\section*{Heavy loops as a contact shift: the $2S$ level of muonic deuterium}

\subsection*{Premises and conventions}

I set $\hbar=c=1$, use the metric $(+,-,-,-)$ and write $\alpha=e^2/4\pi$. The atom is a particle of charge $-e$ and mass $m$ bound to a point nucleus of charge $Ze$ and mass $M$. I take $Z\alpha\ll1$ and describe the pair by the Schr\"odinger equation with a static Coulomb potential and no spin couplings. The reduced mass and the inverse Bohr radius are
\begin{equation}
m_r=\frac{mM}{m+M},\qquad \kappa=Z\alpha\,m_r .
\end{equation}
The effect I calculate is one insertion of vacuum polarisation into the Coulomb photon, in first-order perturbation theory. A negative shift means stronger binding.

Let $j^\mu$ be the electromagnetic current, in units of $e$, of the particles in the loop, and let $X$ run over their states with electromagnetism switched off. Lorentz invariance and current conservation leave a single function $R$ of $s=q^2$ in the sum
\begin{equation}\label{eq:W}
W^{\mu\nu}=\sum_X(2\pi)^4\delta^4(q-p_X)\,\langle0|j^\mu|X\rangle\langle X|j^\nu|0\rangle
=\bigl(q^\mu q^\nu-s\,g^{\mu\nu}\bigr)\frac{R(s)}{6\pi},
\end{equation}
which includes the phase-space integrals. I assume that $R$ vanishes below a threshold $s_{\rm th}>0$ and is bounded apart from finitely many delta-function lines. Integrals over $s$ run from the threshold to infinity.

\subsection*{Problem 1: the slope of the polarisation function}

Between conserved currents I write the dressed photon propagator as $-ig_{\mu\nu}/(q^2[1+\Pi(q^2)])$, with $\Pi(0)=0$, so that $e$ is the charge seen at large distance. Express $\Pi$ through $R$, find its derivative with respect to $q^2$ at the origin, and bound its departure from a straight line at spacelike momenta.

\paragraph{Solution.}
In the frame where $q=(\sqrt s,\mathbf 0)$, the component $W^{11}=sR/6\pi$ is a sum of squared moduli, so $R\ge0$. The optical theorem equates $2\,\mathrm{Im}\,\Pi$ to $e^2$ times the coefficient of the tensor in \eqref{eq:W}, which gives $\mathrm{Im}\,\Pi=\alpha R/3$. Because $R$ is bounded at large $s$, the K\"all\'en--Lehmann representation converges with one subtraction, and $\Pi(0)=0$ fixes the subtraction constant:
\begin{equation}\label{eq:disp}
\Pi(q^2)=\frac{\alpha\,q^2}{3\pi}\int\frac{R(s)\,ds}{s\,(s-q^2-i0)} .
\end{equation}
The threshold keeps the denominator away from zero near $q^2=0$, so I can differentiate under the integral:
\begin{equation}\label{eq:slope}
\Pi'(0)=\frac{\alpha}{3\pi}\int\frac{R(s)}{s^2}\,ds>0 .
\end{equation}
The slope is linear in $R$, so the slopes of different channels add. Its integrand is a non-negative weight, with which I define the spectral average of any function $h(s)$:
\begin{equation}\label{eq:avg}
\langle h\rangle=\frac{\alpha}{3\pi\,\Pi'(0)}\int\frac{R(s)}{s^2}\,h(s)\,ds .
\end{equation}
At spacelike momentum, $q^2=-Q^2$, equation \eqref{eq:disp} becomes
\begin{equation}\label{eq:space}
\Pi(-Q^2)=-Q^2\,\Pi'(0)\Bigl\langle\frac{s}{s+Q^2}\Bigr\rangle .
\end{equation}
The average lies between $1/(1+Q^2/s_{\rm th})$ and $1$. The linear term therefore represents $\Pi$ with a relative error of at most $Q^2/s_{\rm th}$.

\subsection*{Problem 2: three spectral functions}

Find $R$ for (a) a pair of pointlike leptons of spin $1/2$, unit charge and mass $m_l$; (b) a pair of pointlike spinless particles of unit charge and mass $m_b$; (c) a neutral vector particle of mass $M_V$ and zero width, whose coupling $g_V$ is defined by $\langle0|j^\mu|V\rangle=(M_V^2/g_V)\,\xi^\mu$, with $\xi^\mu$ its unit polarisation vector. The members of each pair do not interact with each other.

\paragraph{Solution.}
Contracting the indices in \eqref{eq:W} gives $W^\mu{}_\mu=-sR/2\pi$, so I need one scalar for each channel. For two particles of equal mass $m_i$ and momenta $p$ and $p'$, the phase-space integral is $v/8\pi$, where
\begin{equation}
v=\sqrt{1-4m_i^2/s},\qquad 2\,p\cdot p'=s-2m_i^2 .
\end{equation}

(a) I write $\hat p=\gamma^\mu p_\mu$ and use $\gamma^\mu\hat p'\gamma_\mu=-2\hat p'$ and $\gamma^\mu\gamma_\mu=4$. The spin sum is
\begin{equation}
\mathrm{tr}\bigl[(\hat p+m_l)\gamma^\mu(\hat p'-m_l)\gamma_\mu\bigr]=-8\,p\cdot p'-16m_l^2=-4(s+2m_l^2).
\end{equation}
Multiplying by the phase space and by $-2\pi/s$, I obtain
\begin{equation}\label{eq:Rl}
R_l=v\Bigl(1+\frac{2m_l^2}{s}\Bigr)=\frac{v(3-v^2)}{2},\qquad s>4m_l^2 .
\end{equation}
This tends to $1$ at large $s$, so \eqref{eq:W} measures every channel in units of a massless lepton pair.

(b) The matrix element of the current is $(p-p')^\mu$, with square $4m_b^2-s=-sv^2$. The same two factors give
\begin{equation}\label{eq:Rb}
R_b=\frac{v^3}{4},\qquad s>4m_b^2 .
\end{equation}

(c) The one-particle phase space is $2\pi\delta(s-M_V^2)$, and the three polarisations give $\sum\xi^\mu\xi^*_\mu=-3$. Hence $W^\mu{}_\mu=-6\pi(M_V^4/g_V^2)\,\delta(s-M_V^2)$ and
\begin{equation}\label{eq:RV}
R_V=\frac{12\pi^2M_V^2}{g_V^2}\,\delta(s-M_V^2).
\end{equation}

\subsection*{Problem 3: slopes and ranges}

Calculate $\Pi'(0)$ and the length $\langle s^{-1/2}\rangle$ for the three channels of Problem 2, and for a step continuum with $R=R_0$ above $s_0$ and $R=0$ below it.

\paragraph{Solution.}
For a pair I take $v$ as the variable, running from $0$ to $1$:
\begin{equation}
s=\frac{4m_i^2}{1-v^2},\qquad \frac{ds}{s^2}=\frac{v\,dv}{2m_i^2},\qquad s^{-1/2}=\frac{\sqrt{1-v^2}}{2m_i}.
\end{equation}
I also need the integrals of $v^2\sqrt{1-v^2}$ and $v^4\sqrt{1-v^2}$ over this interval, which are $\pi/16$ and $\pi/32$. For the lepton, \eqref{eq:Rl} gives
\begin{equation}
\int\frac{R_l\,ds}{s^2}=\frac{1}{4m_l^2}\int_0^1v^2(3-v^2)\,dv=\frac{1}{5m_l^2},
\end{equation}
\begin{equation}
\int\frac{R_l\,ds}{s^{5/2}}=\frac{1}{8m_l^3}\Bigl(\frac{3\pi}{16}-\frac{\pi}{32}\Bigr)=\frac{5\pi}{256\,m_l^3}.
\end{equation}
The first integral fixes the slope, and the ratio of the second to the first is the average:
\begin{equation}\label{eq:lep}
\Pi_l'(0)=\frac{\alpha}{15\pi m_l^2},\qquad \langle s^{-1/2}\rangle_l=\frac{25\pi}{256\,m_l}.
\end{equation}
For the spinless pair \eqref{eq:Rb} the two integrals are $1/(40m_b^2)$ and $\pi/(512m_b^3)$, so
\begin{equation}\label{eq:bos}
\Pi_b'(0)=\frac{\alpha}{120\pi m_b^2},\qquad \langle s^{-1/2}\rangle_b=\frac{5\pi}{64\,m_b}.
\end{equation}
At equal mass its slope is one eighth of the lepton's. The delta function in \eqref{eq:RV} gives
\begin{equation}\label{eq:vec}
\Pi_V'(0)=\frac{4\pi\alpha}{g_V^2M_V^2},\qquad \langle s^{-1/2}\rangle_V=\frac{1}{M_V}.
\end{equation}
For the step the two integrals are $R_0/s_0$ and $2R_0/(3s_0^{3/2})$, so
\begin{equation}\label{eq:step}
\Pi_0'(0)=\frac{\alpha R_0}{3\pi s_0},\qquad \langle s^{-1/2}\rangle_0=\frac{2}{3\sqrt{s_0}}.
\end{equation}

I check sign and normalisation against the Feynman-parameter form of the renormalised one-loop lepton diagram,
\begin{equation}
\Pi_l(-Q^2)=-\frac{2\alpha}{\pi}\int_0^1dy\;y(1-y)\ln\Bigl[1+y(1-y)\frac{Q^2}{m_l^2}\Bigr].
\end{equation}
Expanding the logarithm and using $\int_0^1y^2(1-y)^2dy=1/30$, I find the linear term $-\alpha Q^2/(15\pi m_l^2)$, in agreement with \eqref{eq:space} and \eqref{eq:lep}.

\subsection*{Problem 4: the potential}

Find the correction $\delta V(r)$ to the Coulomb potential energy, its volume integral and its mean radius.

\paragraph{Solution.}
A static source transfers no energy, so $q^2=-Q^2$ with $Q$ the magnitude of the three-momentum. The Fourier transform of the potential energy is $-4\pi Z\alpha/(Q^2[1+\Pi(-Q^2)])$. I keep the term of first order in $\Pi$ and insert \eqref{eq:space}:
\begin{equation}
\delta\tilde V(Q)=\frac{4\pi Z\alpha}{Q^2}\,\Pi(-Q^2)=-4\pi Z\alpha\,\Pi'(0)\Bigl\langle\frac{s}{s+Q^2}\Bigr\rangle .
\end{equation}
The Coulomb pole at $Q=0$ has cancelled. Since $1/(s+Q^2)$ is the transform of the Yukawa function $e^{-\sqrt s\,r}/4\pi r$,
\begin{equation}\label{eq:dV}
\delta V(r)=-4\pi Z\alpha\,\Pi'(0)\Bigl\langle\frac{s\,e^{-\sqrt s\,r}}{4\pi r}\Bigr\rangle .
\end{equation}
The function inside the average is positive, and its volume integral and first radial moment are
\begin{equation}
\int_0^\infty s\,r\,e^{-\sqrt s\,r}dr=1,\qquad \int_0^\infty s\,r^2e^{-\sqrt s\,r}dr=\frac{2}{\sqrt s}.
\end{equation}
Thus $\delta V$ is attractive at every radius. Its volume integral is $-4\pi Z\alpha\,\Pi'(0)$ and its mean radius is $2\langle s^{-1/2}\rangle$, so the two quantities of Problem 3 are the strength and half the mean radius of this well.

\subsection*{Problem 5: the contact shift}

I call a loop heavy if $\kappa\ll\sqrt{s_{\rm th}}$. Find the shift of the level $nS$ in this limit, together with its first correction in $\kappa/\sqrt s$.

\paragraph{Solution.}
Let $f(r)$ be the radial wave function, normalised by $\int_0^\infty f^2r^2dr=1$. I take the expectation value of \eqref{eq:dV} and substitute $u=\sqrt s\,r$ inside the average:
\begin{equation}\label{eq:dE}
\Delta E=-Z\alpha\,\Pi'(0)\Bigl\langle\int_0^\infty du\;u\,e^{-u}f^2\bigl(u/\sqrt s\bigr)\Bigr\rangle .
\end{equation}
The Coulomb $S$ states are
\begin{equation}
f_{nS}(r)=\frac2n\Bigl(\frac{\kappa}{n}\Bigr)^{3/2}e^{-\kappa r/n}L^{1}_{n-1}\Bigl(\frac{2\kappa r}{n}\Bigr),
\end{equation}
where the associated Laguerre polynomial begins as $L^1_{n-1}(z)=n-n(n-1)z/2+\dots$. Near the origin this gives
\begin{equation}
f_{nS}^2(r)=\frac{4\kappa^3}{n^3}\bigl[1-2\kappa r+O(\kappa^2r^2)\bigr].
\end{equation}
The bracket is a polynomial in $\kappa r$ times a decaying exponential, so its second derivative is bounded. By Taylor's theorem the remainder is then at most a constant times $\kappa^2r^2$ at every radius, and I may integrate term by term in \eqref{eq:dE}. The integrals of $ue^{-u}$ and $u^2e^{-u}$ are $1$ and $2$. At fixed $n$ I obtain
\begin{equation}\label{eq:eps}
\Delta E(nS)=\Delta E_c(nS)\bigl[1-\varepsilon+O(\kappa^2/s_{\rm th})\bigr],\qquad \varepsilon=4\kappa\,\langle s^{-1/2}\rangle ,
\end{equation}
with the leading term
\begin{equation}\label{eq:contact}
\boxed{\;\Delta E_c(nS)=-\frac{4(Z\alpha)^4m_r^3}{n^3}\,\Pi'(0),\qquad \Pi'(0)=\frac{\alpha}{3\pi}\int\frac{R(s)}{s^2}\,ds\;}
\end{equation}
Since $|\psi(0)|^2=\kappa^3/\pi n^3$ for the full wave function, this is the expectation value of the contact potential
\begin{equation}
\delta V_c(\mathbf r)=-4\pi Z\alpha\,\Pi'(0)\,\delta^3(\mathbf r).
\end{equation}
States with orbital angular momentum vanish at the origin and have no contact shift. For a lepton loop, \eqref{eq:lep} turns \eqref{eq:contact} into
\begin{equation}
\Delta E_c(nS)=-\frac{4\alpha(Z\alpha)^4m_r^3}{15\pi\,n^3m_l^2}.
\end{equation}
The atom and the loop enter \eqref{eq:contact} as separate factors. The ratio of the contact shifts that two loops produce in one level is therefore the ratio of their slopes, whatever $Z$, $m_r$ and $n$ are.

\subsection*{Problem 6: bounds for $n=2$}

Evaluate \eqref{eq:dE} for $2S$ and $2P$ without expanding in $\kappa/\sqrt s$. Bound the error of the contact formula and the size of the $2P$ shift.

\paragraph{Solution.}
The squared radial functions are
\begin{equation}
f_{2S}^2=\frac{\kappa^3}{2}\Bigl(1-\frac{\kappa r}{2}\Bigr)^2e^{-\kappa r},\qquad f_{2P}^2=\frac{\kappa^5r^2}{24}\,e^{-\kappa r}.
\end{equation}
I put $x=\kappa/\sqrt s$ and take out the factor $\kappa^3/2$, which combines with the prefactor of \eqref{eq:dE} into $\Delta E_c(2S)=-Z\alpha\kappa^3\Pi'(0)/2$. This leaves
\begin{equation}\label{eq:full}
\Delta E(2S)=\Delta E_c(2S)\,\langle F_S\rangle,\qquad \Delta E(2P)=\Delta E_c(2S)\,\langle F_P\rangle .
\end{equation}
The two weight functions follow from $\int_0^\infty u^ke^{-(1+x)u}du=k!/(1+x)^{k+1}$:
\begin{equation}
F_S=\frac{1}{(1+x)^2}-\frac{2x}{(1+x)^3}+\frac{3x^2}{2(1+x)^4}=\frac{1+x^2/2}{(1+x)^4},
\end{equation}
\begin{equation}
F_P=\frac{x^2}{12}\,\frac{3!}{(1+x)^4}=\frac{x^2}{2(1+x)^4}.
\end{equation}
For $x>0$ the numerator of $F_S$ is smaller than its denominator, so $F_S<1$. The convex function $(1+x)^{-4}$ lies above its tangent at $x=0$, so $F_S>1-4x$. Averaging with a non-negative weight preserves both inequalities:
\begin{equation}\label{eq:bound}
1-\varepsilon<\frac{\Delta E(2S)}{\Delta E_c(2S)}<1 .
\end{equation}
The contact formula thus overstates the magnitude of the shift, by less than the fraction $\varepsilon$ of its own value. In the same way $F_P/F_S=x^2/(2+x^2)<x^2/2$ and $x^2\le\kappa^2/s_{\rm th}$ give
\begin{equation}\label{eq:P}
0<\frac{\Delta E(2P)}{\Delta E(2S)}<\frac{\kappa^2}{2s_{\rm th}} .
\end{equation}
Both bounds hold for every $R$ that meets my premises.

\subsection*{Problem 7: a model of the hadronic spectrum}

I model the hadronic $R$ as the sum of three channels with assumed round parameters: a spinless meson pair with $m_b=140$ MeV, a vector line with $M_V=750$ MeV and $g_V=5$, and a step continuum with $R_0=2$ above $\sqrt{s_0}=1000$ MeV. For the muon I assume the round mass $m=207\,m_e$, where $m_e$ is the electron mass. Every number from here on belongs to this model. Find the hadronic slope $\Pi_h'(0)$ in units of the muon-loop slope $\Pi_\mu'(0)$, and the hadronic $\langle s^{-1/2}\rangle$.

\paragraph{Solution.}
With $m_l=m=105.8$ MeV, equation \eqref{eq:lep} gives $\Pi_\mu'(0)=0.0138\ \mathrm{GeV}^{-2}$. Dividing \eqref{eq:slope} by $\alpha/(15\pi m^2)$ removes $\alpha$, and \eqref{eq:bos}, \eqref{eq:vec} and \eqref{eq:step} supply the three terms:
\begin{equation}\label{eq:eta}
\eta=\frac{\Pi_h'(0)}{\Pi_\mu'(0)}=5m^2\int\frac{R(s)}{s^2}\,ds=\frac{m^2}{8m_b^2}+\frac{60\pi^2m^2}{g_V^2M_V^2}+\frac{5R_0m^2}{s_0}.
\end{equation}
In this order they are $0.071$, $0.471$ and $0.112$, and their sum is $\eta=0.654$. The vector line is the largest term, with 72 per cent of the total.

By \eqref{eq:avg}, the average over a sum of channels is the mean of the channel averages weighted with their slopes:
\begin{equation}
\langle s^{-1/2}\rangle_h=\frac{1}{\Pi_h'(0)}\sum_{i=b,V,0}\Pi_i'(0)\,\langle s^{-1/2}\rangle_i .
\end{equation}
Its reciprocal is $790$ MeV. The hadronic threshold of the model is the lowest of the three, $\sqrt{s_{\rm th}}=2m_b=280$ MeV.

\subsection*{Problem 8: the $2S$ level of muonic deuterium}

Bind the muon of Problem 7 to a point deuteron, with $Z=1$. Take $M$ as the mass of the deuterium atom, 2.014 amu, less one electron mass. Consider loops of electrons, of muons, of the model hadrons, and of a tau-like lepton with an assumed mass of 1800 MeV. Decide which loops are heavy, and find their shifts of the $2S$ level and their contribution to the Lamb interval $E(2P)-E(2S)$.

\paragraph{Solution.}
The atomic scales are
\begin{equation}
m_r=100.1\ \mathrm{MeV},\qquad \kappa=0.731\ \mathrm{MeV}.
\end{equation}
The ratio $\kappa/\sqrt{s_{\rm th}}$ is $0.0035$ for the muon loop, $0.0026$ for the hadrons and $0.0002$ for the tau-like lepton. All three are below one hundredth, and I treat these loops as heavy.

For the electron loop the ratio is $0.715$, so that loop is not heavy. I evaluate the averages in \eqref{eq:full} over a continuum by substituting $s=s_{\rm th}/t^2$ and integrating numerically over $0<t<1$. For the electron this gives $\langle F_S\rangle=0.291$ and a $2S$ shift of $-246$ meV, where the contact formula would give $-844$ meV. I leave the electron loop out of the sums below.

The ratio $\kappa/\sqrt{s_{\rm th}}$ alone fixes $\Delta E(2S)/\Delta E_c(2S)=\langle F_S\rangle$ for a lepton loop, and I plot this dependence between the two bounds of \eqref{eq:bound}, with $1-\varepsilon$ replaced by zero where it is negative. The points mark, from left to right, the tau-like, muon and electron loops in muonic deuterium. The first two lie where the curve follows $1-\varepsilon$ and stays within one per cent of the contact value, while the electron lies far down the slope, at $0.291$.

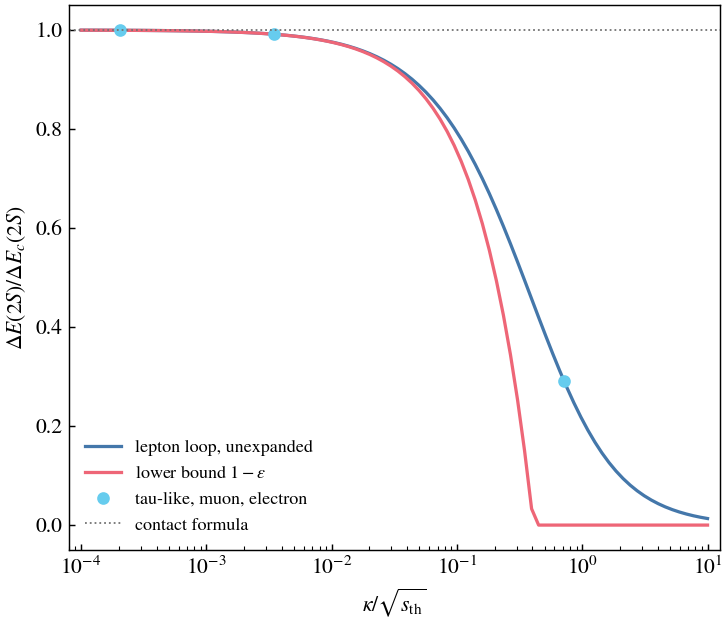

For the heavy loops I put $Z=1$ and $n=2$ in \eqref{eq:contact}. The muon loop gives
\begin{equation}
\Delta E_c^{\mu}(2S)=-\frac{\alpha^5m_r^3}{30\pi m^2}=-0.0197\ \mathrm{meV},
\end{equation}
and by \eqref{eq:eta} the hadrons give
\begin{equation}
\Delta E_c^{h}(2S)=\eta\,\Delta E_c^{\mu}(2S)=-0.0129\ \mathrm{meV}.
\end{equation}
The nuclear mass enters these through $m_r^3$. Each contact shift is therefore $1.169$ times its value for the same muon bound to a point proton, where the model hadrons shift $2S$ by $-0.0110$ meV.

The table sets each contact shift beside the error bound $\varepsilon$ of \eqref{eq:eps} and the unexpanded shift \eqref{eq:full}.

\begin{center}
\begin{tabular}{lrrrr}
\hline
Loop & $\Pi'(0)/\Pi_\mu'(0)$ & $\Delta E_c$ ($\mu$eV) & $\varepsilon$ (\%) & $\Delta E$ ($\mu$eV)\\
\hline
Muon & $1$ & $-19.700$ & $0.85$ & $-19.534$\\
Model hadrons & $0.6544$ & $-12.892$ & $0.37$ & $-12.844$\\
Tau-like lepton & $0.0035$ & $-0.068$ & $0.05$ & $-0.068$\\
Sum & $1.6579$ & $-32.660$ & $0.66$ & $-32.446$\\
\hline
\end{tabular}
\end{center}

In every row the two shifts obey \eqref{eq:bound} and differ by less than one per cent. The lowest threshold among the heavy loops is that of the muon pair, so by \eqref{eq:P} their $2P$ shift is less than $6.0$ parts per million of their $2S$ shift. To this relative accuracy, their contribution to the Lamb interval is minus the $2S$ shift. In this model of muonic deuterium the three heavy loops together raise the interval by
\begin{equation}
\Delta\bigl[E(2P)-E(2S)\bigr]=0.0324\ \mathrm{meV},
\end{equation}
of which the hadrons supply $0.0128$ meV.